# What "d = 2" leaves out of a film

I want the massive bubble of a thin superconducting aluminium film, and I want to take it from the master one-loop integrals at $d=2$. The assumption I examine is that the film has no transverse momentum. I keep a finite thickness $L$ and derive the first term that this assumption drops.

## The integrals I start from

Momenta are Euclidean, $q^{-2a}$ means $(q^2)^{-a}$, and $m>0$. The two master integrals are

$$\int\!\frac{d^dq}{(2\pi)^d}\,\frac{1}{(q^2+m^2)^a}=\frac{\Gamma(a-d/2)}{(4\pi)^{d/2}\,\Gamma(a)}\,m^{d-2a},$$

$$\int\!\frac{d^dq}{(2\pi)^d}\,\frac{1}{q^{2a}\,|q+p|^{2b}}=\frac{A(a)A(b)A(d-a-b)}{(4\pi)^{d/2}}\,p^{\,d-2a-2b},\qquad A(x)=\frac{\Gamma(d/2-x)}{\Gamma(x)}.$$

The first converges for $a>d/2$ with $a>0$. The second converges for $a,b<d/2$ and $a+b>d/2$. Elsewhere the right-hand sides define the integrals by analytic continuation, away from poles.

For the massive integral I write, with $a>0$,

$$\frac{1}{(q^2+m^2)^a}=\frac{1}{\Gamma(a)}\int_0^\infty ds\,s^{a-1}e^{-s(q^2+m^2)}.$$

Each momentum direction then contributes one Gaussian factor,

$$\int_{-\infty}^{\infty}\frac{dq_i}{2\pi}\,e^{-sq_i^2}=(4\pi s)^{-1/2},$$

and $d$ such factors leave $\int_0^\infty ds\,s^{a-1-d/2}e^{-sm^2}=\Gamma(a-d/2)\,m^{d-2a}$. This proves the first formula.

For the massless one I take $0<a,b<d/2$ and $d/2<a+b<d$. The same representation gives the Fourier transform

$$\int\!\frac{d^dq}{(2\pi)^d}\,e^{iq\cdot x}q^{-2a}=\frac{A(a)}{4^a\pi^{d/2}}\,|x|^{2a-d}.$$

The bubble is a convolution in momentum space, so its transform is the product of two such powers. That product is proportional to $|x|^{2e-d}$ with $e=a+b-d/2$. Transforming back divides by $A(e)$, and $1/A(e)=A(d-a-b)$. The powers of 4 and $\pi$ combine to $(4\pi)^{-d/2}$, which proves the second formula.

The third rule says that a scaleless integral vanishes. I split $\int d^dq\,q^{-2a}$ at a radius $\kappa$. The outer part, computed for $d<2a$, is proportional to $\kappa^{d-2a}/(2a-d)$. The inner part, computed for $d>2a$, is proportional to $\kappa^{d-2a}/(d-2a)$ with the same prefactor. After continuation to a common $d\neq 2a$ the two cancel.

## The film model

I replace the aluminium film by a model film on the normal side of its transition. The statistical weight is $e^{-S}$ with

$$S=\int d^2r\int_0^L dz\left[|\nabla\psi|^2+m^2|\psi|^2+\frac{g_3}{2}|\psi|^4\right],\qquad m=\frac1\xi .$$

Here $\psi$ is a static complex order parameter and $\xi$ is the correlation length. The model has no magnetic field and no fluctuating vector potential. The film is laterally infinite, in-plane momenta run to infinity, and $\partial_z\psi=0$ on both faces.

The transverse modes that satisfy this boundary condition are

$$\phi_0=\frac{1}{\sqrt L},\qquad \phi_n=\sqrt{\frac2L}\,\cos\frac{n\pi z}{L}\quad(n\ge1),\qquad k_n=\frac{n\pi}{L}.$$

Mode $n$ has the propagator $1/(q^2+m^2+k_n^2)$, where $q$ is now the in-plane momentum. I put all external legs in the uniform mode $n=0$. A vertex with two external and two internal legs carries

$$\int_0^L dz\,\phi_0^2\,\phi_n\phi_{n'}=\frac{\delta_{nn'}}{L}.$$

Both internal lines of a bubble therefore have the same $n$, and every $n$ enters with the same planar coupling $g=g_3/L$. The bubble at zero external momentum is

$$J=\sum_{n=0}^{\infty}\int\!\frac{d^2q}{(2\pi)^2}\,\frac{1}{(q^2+m^2+k_n^2)^2}.$$

## Where the assumption enters

I repeat the Gaussian derivation for this sum. The two in-plane directions give $(4\pi s)^{-1}$, and the transverse direction gives a factor of its own:

$$J=\frac{1}{4\pi}\int_0^\infty ds\,e^{-sm^2}\,\Theta(s),\qquad \Theta(s)=\sum_{n=0}^\infty e^{-s k_n^2}.$$

Setting $d=2$ in the master formula means setting $\Theta(s)=1$. This is the step I am after. It keeps the $n=0$ term and drops the rest.

Poisson summation shows what the replacement does at small $s$:

$$\Theta(s)=\frac12\left[1+\frac{L}{\sqrt{\pi s}}\sum_{j=-\infty}^{\infty}e^{-j^2L^2/s}\right].$$

For $s\gg L^2$ the mode sum tends to 1, the planar value. For $s\ll L^2$ the $j=0$ term gives $\Theta\simeq\frac12+L\,(4\pi s)^{-1/2}$. The second piece is $L$ times the Gaussian factor of a third direction, so short proper times $s$ see a three-dimensional film. The factor $e^{-sm^2}$ restricts $s$ to the order of $\xi^2$, and the parameter that decides between the two regimes is

$$t=mL=\frac L\xi .$$

## The first correction

With $\Theta=1$ the master formula at $d=2$, $a=2$ gives

$$J_0=\frac{1}{4\pi m^2}.$$

Applying the same formula to each higher mode, with $m^2$ replaced by $m^2+k_n^2$, I get

$$J-J_0=\frac{1}{4\pi}\sum_{n=1}^\infty\frac{1}{m^2+k_n^2}.$$

For $m^2>0$ and $n\ge1$,

$$\frac{1}{k_n^2}-\frac{m^2}{k_n^4}<\frac{1}{m^2+k_n^2}<\frac{1}{k_n^2}.$$

The sums are $\sum_{n\ge1}k_n^{-2}=L^2/6$ and $\sum_{n\ge1}k_n^{-4}=L^4/90$. Hence the first correction is

$$\boxed{\,J-J_0\simeq\frac{L^2}{24\pi}\,},\qquad \frac{J-J_0}{J_0}\simeq\frac{t^2}{6}.$$

It is positive. The inequalities also bound the error: the boxed term exceeds the full mode sum by less than the fraction $t^2/15$ of itself.

The mode sum has a closed form, which I use as a check:

$$J=\frac{1}{4\pi m^2}\,\frac{1+t\coth t}{2}.$$

For $t\to\infty$ at fixed $m$ this gives $J/L\to 1/(8\pi m)$, the value of the master formula at $d=3$, $a=2$. The planar and bulk results are thus two limits of one expression.

How far does the first correction carry before the film becomes bulk-like? The relative correction $(J-J_0)/J_0$ at zero external momentum depends on $t$ alone and is plotted against it, together with $t^2/6$ and the leading bulk form $t/2$. The full mode sum follows $t^2/6$ at small $t$, drops visibly below it once $t$ exceeds 1, and approaches the bulk line at large $t$.

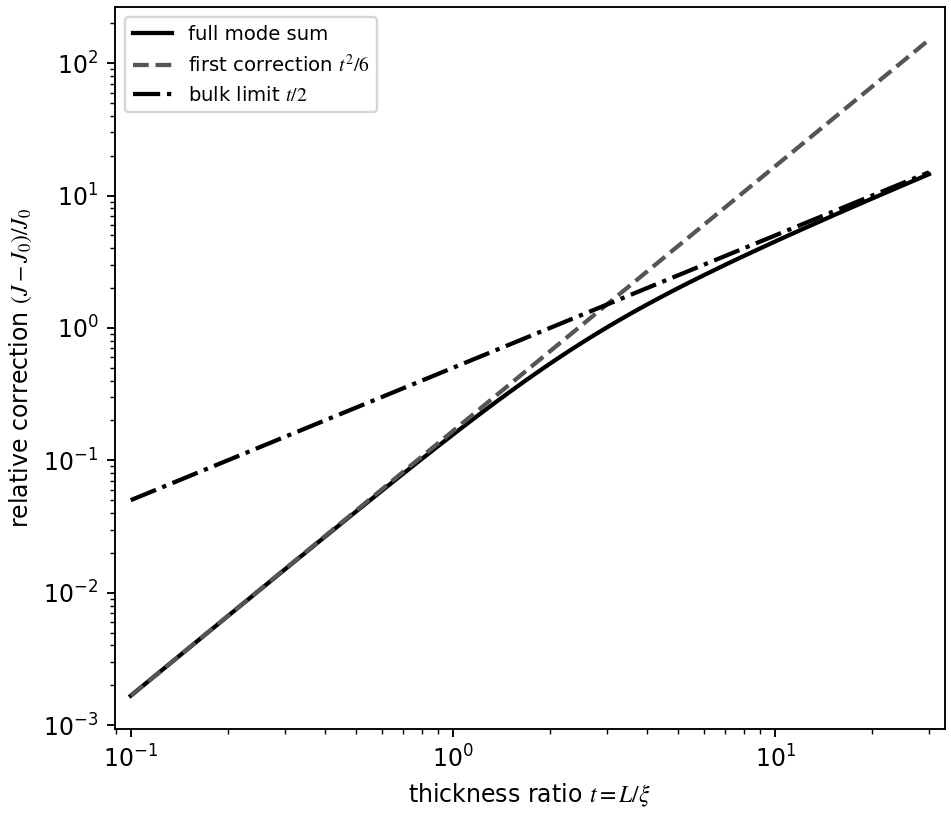

The master formula scales as $m^{d-4}$ for $a=2$. That suggests an effective dimension, defined at fixed $L$ by

$$d_{\rm eff}=4+\frac{\partial\ln J}{\partial\ln m}=2+\frac{t\,(\coth t-t/\sinh^2t)}{1+t\coth t}.$$

For small $t$ this is $2+t^2/3$, and for $t\to\infty$ it tends to 3.

## With an in-plane external momentum

Next I ask whether the correction depends on the momentum $p$ that flows through the bubble. A Feynman parameter $x$ and a shift of $q$ turn the two propagators of mode $n$ into the master integral with $a=2$:

$$J(p)=\frac{1}{4\pi}\sum_{n=0}^\infty\int_0^1\frac{dx}{m^2+k_n^2+x(1-x)p^2}.$$

The uniform mode gives

$$J_0(p)=\frac{\operatorname{arsinh}(p/2m)}{\pi p\sqrt{p^2+4m^2}},$$

which returns $1/(4\pi m^2)$ for $p\to0$. For the higher modes I expand in $1/k_n^2$ and use $\int_0^1x(1-x)\,dx=1/6$:

$$J(p)-J_0(p)=\frac{1}{4\pi}\left[\frac{L^2}{6}-\frac{L^4}{90}\left(m^2+\frac{p^2}{6}\right)+\dots\right].$$

The leading term contains neither $m$ nor $p$. In position space it is a contact term, so to this order the thickness acts as a change of the local coupling.

## What it does to the coupling

To fix the factor I take a uniform background with planar density $\rho=L|\psi|^2$. With $\psi=(\varphi_1+i\varphi_2)/\sqrt2$, the two real fluctuations have squared masses $m^2+3g\rho$ and $m^2+g\rho$. The one-loop potential per area is

$$V=m^2\rho+\frac g2\rho^2+\frac12\sum_n\int\!\frac{d^2q}{(2\pi)^2}\left[\ln(q^2+k_n^2+m^2+3g\rho)+\ln(q^2+k_n^2+m^2+g\rho)\right].$$

The loop contributes $-\frac52g^2J$ to the coefficient of $\rho^2$. The coupling at zero momentum is therefore

$$g_{\rm eff}=g-5g^2J .$$

I insert $J=J_0+L^2/(24\pi)$ and define

$$g'=g-\frac{5g^2L^2}{24\pi}.$$

To order $g^2$ and $L^2$ this leaves $g_{\rm eff}=g'-5g'^2J_0$, which is the strictly planar result with a shifted coupling. The same holds at nonzero external momenta. The vertices do not depend on momentum, so the weights of the one-loop channels still add up to 5, and each channel receives the same constant.

One consequence concerns the comparison of two correlation lengths at fixed $L$ and $g$. In the difference $J(m_1)-J(m_2)$ the $L^2$ term cancels. The first trace of the thickness is then $-L^4(m_1^2-m_2^2)/(4\pi\cdot90)$.

## The link to the scaleless rule

The boxed term can be read off in another way. I set $m=0$ in the full mode sum and keep the in-plane dimension $d$ slightly away from 2. The uniform mode becomes $\int d^dq\,q^{-4}$, which is scaleless and vanishes. The modes with $n\ge1$ have the scale $k_n$, and for $d\to2$ they add up to $L^2/(24\pi)$. So the first correction is what remains of the massless integral once the film has a thickness.

The thickness does not regulate the uniform mode itself. The massless master formula with $a=b=1$ behaves near two dimensions as

$$\frac{A(1)^2A(d-2)}{(4\pi)^{d/2}}\,p^{d-4}\simeq\frac{1}{\pi(d-2)\,p^2},$$

and this pole belongs to the $n=0$ term, which contains no $L$. The higher modes are finite at $m=0$ and cannot cancel it.

## Size in the film

For the model film I assume a thickness $L=$ 30 nm and a correlation length $\xi=$ 100 nm. The results below belong to this model and are not measured properties of aluminium.

The ratio is $t=$ 0.300. The planar bubble is $J_0=$ 796 nm², and the first correction adds $L^2/(24\pi)=$ 11.9 nm². The relative correction is 1.50 %, while the closed form gives 1.49 %. The effective dimension is 2.03.

To see the trend I keep $\xi$ and assume two further thicknesses:

| $L$ (nm) | $t=L/\xi$ | first correction $t^2/6$ (%) | full mode sum (%) |
|---|---|---|---|
| 10 | 0.100 | 0.167 | 0.167 |
| 30 | 0.300 | 1.50 | 1.49 |
| 100 | 1.00 | 16.7 | 15.7 |

In each row the first correction lies above the full sum, as the inequality requires.

At the external momentum $p=$ 2$/\xi$ the added constant is the same, but the planar bubble is smaller. For $L=$ 30 nm the first correction rises to 2.41 % of $J_0(p)$, and the full mode sum gives 2.38 %.

The bound also yields a thickness criterion. Since $(J-J_0)/J_0<t^2/6$ at $p=0$, a relative correction below $\eta$ is guaranteed by

$$L\le\xi\sqrt{6\eta}.$$

For $\eta=$ 1 % and the assumed $\xi$ this is $L\le$ 24.5 nm. If $\xi$ grows at fixed $L$, the relative correction falls as $1/\xi^2$, while the absolute one tends to the constant $L^2/(24\pi)$.